\section*{Locality at fixed $D$: layer energies that add}

I want to show that the energy of a layered insulator, taken as a function of the displacement field $D$, is a sum of single-layer energies plus an interface term, with an exponentially small remainder. The short-circuit state and a thickness criterion for a polar capacitor then follow. I close with a LaAlO$_3$/SrTiO$_3$ superlattice.

\subsection*{Premises and conventions}

SI units throughout. The stack is laterally periodic with in-plane cell area $S$, its normal is $z$, and its layers are insulating. $U$ is the energy per unit area. Cell $i$ has fixed thickness $c_i$, mean field $E_i$ along $z$, and polarisation $P_i$ measured from the centrosymmetric reference structure of its material.

First I separate the Coulomb interaction by in-plane wavevector. A charge sheet at $z=0$ with amplitude $\rho_G$ and wavevector $G>0$ gives a potential obeying $\phi''=G^2\phi$ away from the sheet, with a jump $-\rho_G/\varepsilon_0$ in $\phi'$. The bounded solution is
\begin{equation}
\phi(z)=\frac{\rho_G}{2\varepsilon_0 G}\,e^{-G|z|}.
\end{equation}
These components are short-ranged. The long-ranged part is $G=0$, where Gauss's law gives
\begin{equation}
\varepsilon_0E_i+P_i=D+\sigma_i .
\label{gauss}
\end{equation}
Here $D$ belongs to a chosen reference material with $\sigma_i=0$. The constant $\sigma_i$ is the compositional interface charge per area crossed on the way to cell $i$. Fixing $D$ therefore fixes the displacement in every cell.

I represent all short-ranged interactions by a local energy density $f_i(P_i)$ and a neighbour coupling $g>0$. This is the model for which I prove the result:
\begin{equation}
U(D)=\min_{\{P\}}\Big[\sum_i w_i(P_i;D)+\frac g2\sum_i(P_{i+1}-P_i)^2\Big],
\label{model}
\end{equation}
\begin{equation}
w_i(P;D)=c_i\Big[f_i(P)+\frac{(D+\sigma_i-P)^2}{2\varepsilon_0}\Big].
\end{equation}
There are finitely many kinds of cell, the $f_i$ are smooth, and
\begin{equation}
\frac{\partial^2 w_i}{\partial P^2}=c_i\Big(f_i''+\frac1{\varepsilon_0}\Big)\ge K>0 .
\label{convex}
\end{equation}
So $f_i''$ may be negative, as a ferroelectric requires, while the cell is stable at fixed $D$. The minimum in \eqref{model} is unique. A superlattice is a closed ring of cells. A capacitor is an open chain whose two end cells represent the electrode screening regions.

\subsection*{What fixing $D$ removes}

At fixed $D$ the field energy is a sum of one-cell terms. For comparison I impose zero voltage, $\sum_ic_iE_i=0$, with all $\sigma_i=0$. With $L=\sum_ic_i$, \eqref{gauss} gives $D=\sum_ic_iP_i/L$, and the field energy becomes
\begin{equation}
\sum_i\frac{c_i(D-P_i)^2}{2\varepsilon_0}
=\frac1{2\varepsilon_0}\Big[\sum_ic_iP_i^2-\frac1L\Big(\sum_ic_iP_i\Big)^2\Big].
\end{equation}
Each pair $i\neq k$ now has the coupling $-c_ic_kP_iP_k/(\varepsilon_0L)$, which does not depend on the distance between the cells. This coupling is absent when $D$ is held fixed.

\subsection*{Memory of an interface decays exponentially}

Let $P_i^{b}(D)$ minimise $w_i$ alone, and let $B(D)$ be the difference between the largest and smallest $P_i^b$ over all kinds of cell. Stationarity of \eqref{model} reads
\begin{equation}
w_i'(P_i)+g\sum_{k\,\mathrm{next\,to}\,i}(P_i-P_k)=0 .
\label{stat}
\end{equation}
At the cell with the largest $P_i$ the sum is non-negative, so $w_i'(P_i)\le0$, and convexity gives $P_i\le P_i^b$. The smallest $P_i$ is bounded from below in the same way. All $P_i$ thus lie within the range of the $P_i^b$.

Take a layer of material $j$ with cells $i=1,\dots,n$, and set $\delta_i=P_i-P_j^b$, also for the adjoining cells $0$ and $n+1$. Then $|\delta_i|\le B$. Since $w_j'(P_j^b)=0$, the mean-value theorem gives $w_j'(P_i)=\kappa_i\delta_i$ with $\kappa_i\ge K$. Equation \eqref{stat} becomes $(\kappa_i+2g)\delta_i=g(\delta_{i-1}+\delta_{i+1})$, hence
\begin{equation}
(K+2g)|\delta_i|\le g\big(|\delta_{i-1}|+|\delta_{i+1}|\big).
\label{ineq}
\end{equation}
Define $0<\lambda<1$ by
\begin{equation}
\lambda+\frac1\lambda=2+\frac Kg .
\end{equation}
The function $h_i=B(\lambda^i+\lambda^{n+1-i})$ satisfies \eqref{ineq} with equality, and it exceeds $B$ at $i=0$ and $i=n+1$. Suppose $v_i=|\delta_i|-h_i$ had a positive maximum. It would lie inside the layer, where subtraction gives $(K+2g)v_i\le g(v_{i-1}+v_{i+1})\le2gv_i$, so $v_i\le0$, a contradiction. Therefore
\begin{equation}
|\delta_i|\le B\big(\lambda^i+\lambda^{n+1-i}\big).
\label{decay}
\end{equation}

\subsection*{Adding one cell costs one bulk energy}

Define the bulk cell energy $U_j(D)=w_j(P_j^b;D)$. I compare stacks whose layer $j$ has $n$ and $n+1$ cells, all else equal.

\emph{Upper bound.} I cut the $n$-cell minimiser at a middle bond $(m,m+1)$ and insert a cell with $P=P_j^b$. This is a trial state for the longer stack, so
\begin{align}
U(n+1)&\le U(n)+U_j+\frac g2\big[\delta_m^2+\delta_{m+1}^2-(\delta_m-\delta_{m+1})^2\big]\nonumber\\
&=U(n)+U_j+g\,\delta_m\delta_{m+1}.
\end{align}

\emph{Lower bound.} I delete a middle cell $m$ from the $(n+1)$-cell minimiser and join its neighbours. With $p=\delta_m-\delta_{m-1}$ and $q=\delta_{m+1}-\delta_m$ the bond energy changes by $\frac g2[(p+q)^2-p^2-q^2]=g\,pq$. The deleted cell had $w_j\ge U_j$, so
\begin{equation}
U(n)\le U(n+1)-U_j+g\,pq .
\end{equation}

By \eqref{decay} every $|\delta|$ used here is at most $2B\lambda^{(n-1)/2}$, so $|p|$ and $|q|$ are at most twice that. Both bounds together give
\begin{equation}
\big|U(n+1)-U(n)-U_j\big|\le16\,gB^2\lambda^{\,n-1}.
\label{step}
\end{equation}
The right side does not depend on the thicknesses of the other layers. Summing the geometric series, one layer after another, shows that $U-\sum_jn_jU_j$ converges when all thicknesses grow. I call the limit $U_{\mathrm{int}}(D)$. The result is
\begin{equation}
\boxed{\,U(D)=\sum_jn_jU_j(D)+U_{\mathrm{int}}(D)+r,\qquad |r|\le\frac{16\,gB^2}{1-\lambda}\sum_j\lambda^{\,n_j-1}\,}
\label{main}
\end{equation}
The offset $\sigma_j$ is contained in $U_j(D)$.

\subsection*{Short circuit}

The $P_i$ are stationary, so the derivative of $U$ sees the explicit $D$ alone:
\begin{equation}
\frac{dU}{dD}=\sum_ic_i\frac{D+\sigma_i-P_i}{\varepsilon_0}=\sum_ic_iE_i=V .
\label{volt}
\end{equation}
$V$ is the potential at the bottom minus that at the top. The same step for one bulk cell gives $U_j'=c_jE_j$.

To use \eqref{main} in \eqref{volt} I must show that the derivative of $r$ is small too. Let $\eta_i$ be the true $(n+1)$-cell profile minus the trial profile of the upper bound. The trial state fails \eqref{stat} at three cells, with residuals $R=g\delta_{m+1}$, $-g(\delta_m+\delta_{m+1})$ and $g\delta_m$. Subtracting the two sets of equations gives
\begin{equation}
\kappa_i\eta_i+g\sum_{k\,\mathrm{next\,to}\,i}(\eta_i-\eta_k)=-R_i,\qquad\kappa_i\ge K .
\end{equation}
I multiply by the sign of $\eta_i$ and sum over $i$. Each bond then contributes $g(\eta_i-\eta_k)(\mathrm{sgn}\,\eta_i-\mathrm{sgn}\,\eta_k)\ge0$, so
\begin{equation}
K\sum_i|\eta_i|\le\sum_i|R_i|\le2g\big(|\delta_m|+|\delta_{m+1}|\big)\le8gB\lambda^{(n-1)/2}.
\end{equation}
The trial state has voltage $V(n)+U_j'$, so $V(n+1)-V(n)-U_j'=-\sum_ic_i\eta_i/\varepsilon_0$ is exponentially small, uniformly for $D$ in a bounded interval. The derivatives converge as the energies do, and their limit is $U_{\mathrm{int}}'$.

A source at voltage $V$ does work $V\,dD$ per area, so equilibrium minimises $U-VD$. At short circuit this is $U$ itself. Up to exponentially small terms the condition is
\begin{equation}
\sum_jn_jU_j'(D)+U_{\mathrm{int}}'(D)=0 .
\label{short}
\end{equation}
The interface voltage belongs in this sum.

\subsection*{When a capacitor becomes polar}

Take $N$ cells of one material $b$ between identical electrodes, with all $\sigma_i=0$, all $f_i$ even and bounded below, and $f_b\to\infty$ for large $|P|$. Then $D=0$ with all $P_i=0$ is stationary. Write $\alpha=f_b''(0)$. Minimising $c_b[\alpha P^2/2+(D-P)^2/2\varepsilon_0]$ gives $P=D/(1+\varepsilon_0\alpha)$ and
\begin{equation}
U_b''(0)=\frac{c_b\,\alpha}{1+\varepsilon_0\alpha}.
\end{equation}
For $-1/\varepsilon_0<\alpha<0$ this is negative, although \eqref{convex} can hold.

The curvature of $U$ at $D=0$ depends on the second derivatives of the energy there, so I may replace each $f_i$ by its quadratic part. In that chain $U=\frac12U''(0)D^2$ up to a constant, and $B$ is proportional to $|D|$. Dividing \eqref{step} by $D^2$ shows that the curvatures add as well. With $U_{\mathrm{int}}''(0)$ the limit of $U''(0)-NU_b''(0)$,
\begin{equation}
U''(0)=N\,U_b''(0)+U_{\mathrm{int}}''(0)
\end{equation}
up to exponentially small terms. For $U_b''(0)<0$ the nonpolar state is a local maximum of $U(D)$ when
\begin{equation}
\boxed{\,N>\frac{U_{\mathrm{int}}''(0)}{|U_b''(0)|}\,}
\label{crit}
\end{equation}
Since the bond energy is non-negative, $U(D)$ is at least the sum of the cell minima, and this sum grows without bound with $|D|$. The minimum of $U$ then lies at a pair $\pm D_0\neq0$. Among laterally uniform states, the short-circuited capacitor is a single-domain ferroelectric.

\subsection*{Illustration: LaAlO$_3$/SrTiO$_3$ with a half-quantum jump}

I take a superlattice with 4 cells of SrTiO$_3$ and 2 cells of a model LaAlO$_3$ per period, at zero mean field. $D$ is the displacement in SrTiO$_3$. I assume formal charges: neutral SrO and TiO$_2$ planes, and LaO and AlO$_2$ planes with $+e$ and $-e$ per area $S$, equally spaced. Going up, the sequence is TiO$_2$|LaO--AlO$_2$--$\dots$--AlO$_2$|SrO.

In the unpolarised LaAlO$_3$ reference, $\varepsilon_0E$ equals $D+e/S$ above each LaO plane and $D$ above each AlO$_2$ plane. Its mean is $D+\sigma$ with
\begin{equation}
\sigma=\frac{e}{2S},
\end{equation}
half of the polarisation quantum $e/S$. The mean square is $(D+\sigma)^2+\sigma^2$, so the alternation adds a constant to the energy and leaves the $D$-dependence of \eqref{model} intact. The upper interface, AlO$_2$|SrO, returns the displacement to $D$.

The data for SrTiO$_3$ at room temperature are $a=$ 3.905~\AA\ (compiled value, Yubo Zhang 2017) and $\varepsilon_S=$ 310 (compiled value, Jiawang Hong 2013). I set $S=a^2$ and $c_S=a$, and I carry the additive form over to the isothermal free energy as a further premise. The model energies are
\begin{align}
U_S&=a\Big[\frac{D^2}{2\varepsilon_0\varepsilon_S}+\frac{\beta D^4}{4}\Big],\qquad
U_L=\frac{c_L(D+\sigma)^2}{2\varepsilon_0\varepsilon_L},\qquad
U_{\mathrm{int}}=\frac{t\,D^2}{2\varepsilon_0}.
\end{align}
The assumed parameters are $\beta=$ 7 × 10⁹~V\,m$^5$/C$^3$, $c_L=$ 3.8~\AA, $\varepsilon_L=$ 25, and $t=$ 0.002~nm for the interface pair. Equation \eqref{short} becomes
\begin{equation}
n_Sa\Big[\frac{D}{\varepsilon_0\varepsilon_S}+\beta D^3\Big]
+n_L\frac{c_L(D+\sigma)}{\varepsilon_0\varepsilon_L}+\frac{tD}{\varepsilon_0}=0 .
\end{equation}
The left side rises with $D$, is negative at $D=-\sigma$ and positive at $D=0$, so there is one root and it lies between them.

The jump is $\sigma=$ 0.525~C/m$^2$, and the root is $D=$ −0.332~C/m$^2$ in SrTiO$_3$, which leaves $D+\sigma=$ 0.193~C/m$^2$ in the LaAlO$_3$ layer. The voltages $c_jE_j$, summed over cells, are −0.589~V across SrTiO$_3$, 0.664~V across LaAlO$_3$ and −0.0750~V at the interfaces, and they cancel.

The voltage across LaAlO$_3$ is set against the sign-reversed sum of the SrTiO$_3$ and interface voltages, both as functions of $D$, for $n_S=2$, 4 and 8 at fixed $n_L=$ 2, with all other parameters as above. Each crossing is a short-circuit state. With more SrTiO$_3$ cells it moves towards $D=0$, and the voltage across LaAlO$_3$ rises.

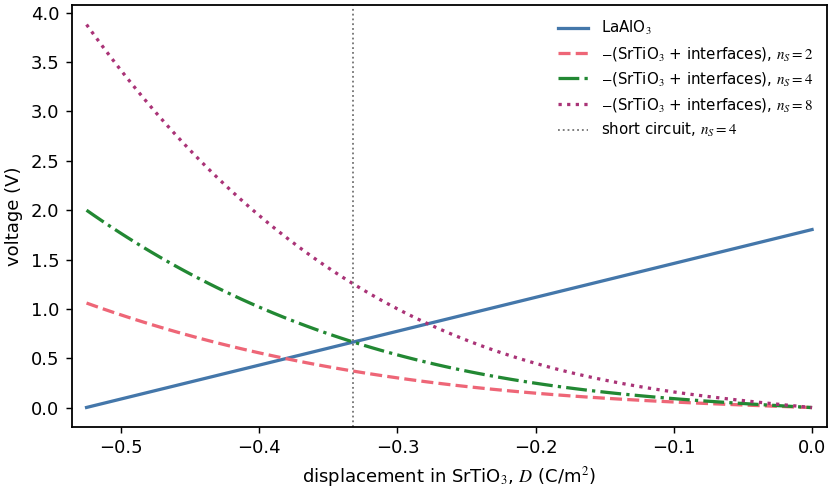

The insulating premise needs a check. With an assumed common gap of 3~eV and no band offsets, the band edges shift by 0.664~eV across the LaAlO$_3$ layer. A gap of 2.34~eV remains between the highest valence edge and the lowest conduction edge, so the model superlattice stays insulating. Its half-quantum jump is shared between the two materials, with a fraction 0.632 taken up by the displacement in SrTiO$_3$.